## Appendix: Response of the dwell creep work of a corner joint

A corner joint of a ball-grid array is cooled to 273.15 K and held there. How does its creep work respond when one parameter is changed?

### Work on the load line

The joint has height $h$, area $A$, shear modulus $G$ and uniform shear stress $\tau$. Its small engineering shear strain is the sum of an elastic part $\tau/G$ and a creep part $\gamma_c$. It acts in series with a linear elastic assembly of stiffness $k$ (force per displacement), at distance $L$ from the neutral point. Board and package differ in expansion coefficient by $\Delta\alpha>0$. The dwell temperature $T$ lies $\Delta T$ below a fixed stress-free temperature; $G$, $k$ and $\Delta\alpha$ are taken independent of temperature.

Joint and assembly share the mismatch displacement, $L\,\Delta\alpha\,\Delta T=h(\gamma_c+\tau/G)+\tau A/k$. Division by $h$ gives the load line

$$\Gamma\equiv\frac{L\,\Delta\alpha\,\Delta T}{h}=\gamma_c+\frac{\tau}{K},\qquad \frac1K=\frac1G+\frac{A}{kh}.$$

During the dwell $\Gamma$ and $K$ are constant, so $d\gamma_c=-d\tau/K$. Relaxation from $\tau_0$ to $\tau_1$ therefore gives the creep work per joint volume

$$w=\int\tau\,d\gamma_c=\frac{1}{2}\,\frac{\tau_0^2-\tau_1^2}{K},\tag{1}$$

whatever the creep law. This is the elastic energy released, of which the assembly supplies the fraction $\phi=KA/(kh)$, with $0<\phi<1$.

The creep law enters through $\tau_1$. Assume cooling in a step without creep, so that $\tau_0=K\Gamma$, followed by power-law creep, $\dot\gamma_c=B\tau^n$, with $n>1$ and $B\propto e^{-Q/RT}$; $Q>0$ is the activation energy and $R$ the gas constant. Integrating $\dot\tau=-KB\tau^n$ over a dwell time $t$ gives

$$\tau_1=\tau_0(1+x)^{-1/(n-1)},\qquad x=(n-1)BK^n\Gamma^{n-1}t.$$

With $m=2/(n-1)$, Eq. (1) becomes

$$w=\tfrac12K\Gamma^2f,\qquad f=1-(1+x)^{-m},\tag{2}$$

the stored energy times the fraction released.

### Prediction by reasoning

Define

$$s=\frac{d\ln f}{d\ln x}=\frac{mx}{(1+x)^{m+1}-(1+x)}.$$

The denominator is convex, starts from zero with slope $m$ and grows faster than $x$. Hence $s$ falls monotonically from 1 to 0 as the dwell lengthens. Differentiating Eq. (2),

$$d\ln w=(1+ns)\,d\ln K+[2+(n-1)s]\,d\ln\Gamma+s\,d\ln(Bt),\tag{3}$$

where $d\ln K=\phi\,d\ln(kh/A)$. The sensitivities $S_p=\partial\ln w/\partial\ln p$ to each parameter $p$ follow.

**Longer dwell.** The stored energy is unchanged and more of it is released: $S_t=s$. The work rises less than proportionally.

**Greater distance from the neutral point.** Both the stored energy and the released fraction rise: $S_L=2+(n-1)s>2$.

**Stiffer assembly.** At fixed mismatch the initial stress rises, and $S_k=\phi(1+ns)>0$. If the mismatch were instead adjusted to keep $\tau_0$ fixed, then $w=\tfrac12\tau_0^2f/K$ and $x\propto K$, giving the opposite sign, $\phi(s-1)<0$.

**Larger joint area.** Area enters through $k/A$, so $S_A=-S_k<0$.

**Taller joint.** Height lowers $\Gamma$ but raises $K$. The first effect wins, since the two sum to

$$S_h=-(1-\phi)(1+ns)-(1-s)<0.$$

**Warmer dwell.** Creep accelerates while the mismatch shrinks. With $\theta=Q\,\Delta T/(RT^2)$, Eq. (3) gives

$$\sigma\equiv\frac{\partial\ln w}{\partial T}=\frac{(\theta-n+1)s-2}{\Delta T}.$$

If $\theta>n+1$, the sign reverses at the dwell time $t^*$ where $s=s^*=2/(\theta-n+1)$. Slight warming then raises the work of a shorter dwell and lowers that of a longer one.

### Calculation

Take $T$ = 273.15 K and $t$ = 600 s. All other parameters are assumed, and the results belong to this model joint:

- Geometry: $h$ = 0.5 mm, $A$ = 0.25 mm², $L$ = 10 mm.
- Elasticity: $G$ = 10 GPa, $k$ = 500 N/mm.
- Mismatch: $\Delta\alpha$ = 10⁻⁵ K⁻¹, $\Delta T$ = 100 K.
- Creep: $n$ = 5, $Q$ = 60 kJ/mol, and a rate of 10⁻⁴ s⁻¹ at 20 MPa and 273.15 K.

Then $K$ = 909 MPa and $\phi$ = 0.909. The stress relaxes from 18.2 to 10.7 MPa, giving $w$ = 119 kJ/m³, $f$ = 0.656 and $s$ = 0.231. Since $\theta$ = 9.67 exceeds $n+1$, the temperature response reverses, at $t^*$ = 273 s.

The table gives the ratio of new to old work. The prediction is $\lambda^{S_p}$ for a parameter multiplied by $\lambda$ = 1.2, and $e^{\sigma\,\delta T}$ for warming by $\delta T$ = 5 K; the calculated ratio comes from Eq. (2). In the last row both old and new work refer to the shorter dwell.

| Change | $S_p$ or $\sigma$ | Predicted | Calculated |
|---|---|---|---|
| Dwell time $t$ | 0.231 | 1.043 | 1.041 |
| Distance $L$ | 2.92 | 1.704 | 1.654 |
| Stiffness $k$ | 1.96 | 1.429 | 1.372 |
| Area $A$ | −1.96 | 0.700 | 0.663 |
| Height $h$ | −0.965 | 0.839 | 0.836 |
| Warming, $t$ = 600 s | −0.00689 K⁻¹ | 0.966 | 0.956 |
| Warming, $t$ = 60 s | 0.0177 K⁻¹ | 1.093 | 1.072 |

Every change has the predicted sign, and every calculated ratio lies below its prediction. The latter follows from concavity. Each of $\ln K$, $\ln\Gamma$ and $\ln(Bt)$ is concave or linear in the varied quantity, $\ln p$ or $T$, and $\ln x$ combines them with positive coefficients. Because $s$ is positive and decreasing, $\ln f$ is increasing and concave in $\ln x$. Thus $\ln w$ is concave and lies below its tangent: for each single change in this model, the prediction is an upper bound on the new creep work.

The ratio of new to old work for warming by $\delta T$ = 5 K from 273.15 K is plotted against the dwell time, with all other parameters as listed above. Warming raises the work of a short dwell, where faster creep dominates, and lowers that of a long one, where the smaller mismatch dominates. The prediction passes through 1 at $t^*$ = 273 s; the calculated ratio lies below it throughout and so crosses 1 at a somewhat shorter dwell.

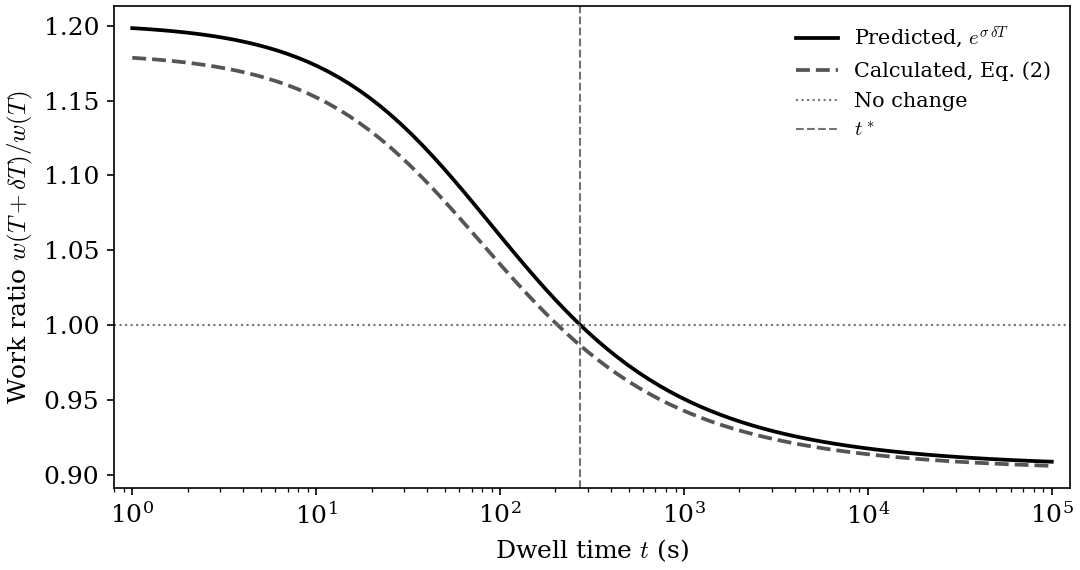

